The black curve in (a) is almost flat. From the left red point to the right one the pitch nearly doubles, yet the paraxial formula misplaces the null by nearly the same number of nanometres. I expected the error to shrink with the angle.

The null is the first defocus at which the harmonic of period $p$ drops out of the image: $\lambda=13.5$ nm, one on-axis plane wave, thin mask, orders 0 and ±1 through an ideal pupil of NA 0.55. (Real optics at this NA have a central obscuration, which would block order 0 and leave no such null to find.)

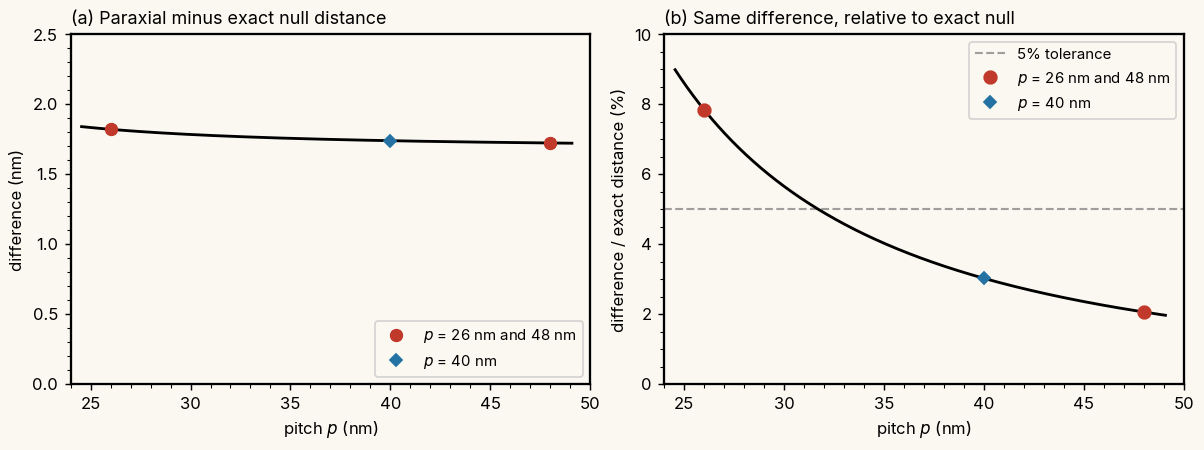

Try the first term that the paraxial expansion drops. With $s=\lambda/p$ the sine of the first-order angle,

$$1-\sqrt{1-s^2}\approx\frac{s^2}{2}\left(1+\frac{s^2}{4}\right).$$

So the paraxial null, $p^2/2\lambda$, is too far out by a fraction of about $s^2/4$. In nanometres:

$$\frac{p^2}{2\lambda}\cdot\frac{\lambda^2}{4p^2}=\frac{\lambda}{8}=1.69\ \text{nm}.$$

The pitch cancels. Checked against the height of the curve in (a), this is nearly right at the long-pitch end. The slight rise to the left is what the higher terms should add as the angle grows.

So the fall in (b) comes almost entirely from the denominator: a fixed offset divided by a null distance that grows roughly as $p^2$.

**Where to use what**

- $p^2/2\lambda$ alone: within 5% to the right of the dashed-line crossing in (b), so from $p\approx32$ nm to the end of the three-beam range at 49 nm.
- $p^2/2\lambda-\lambda/8$: good over the whole curve, from 24.5 nm up. What remains is the height of the curve above 1.69 nm, less than 0.2 nm everywhere. Even at the shortest pitch, where the null is about 20.5 nm from focus, that is under 1%.

Keeping the subtraction. It costs one constant and recovers all the pitches below the crossing.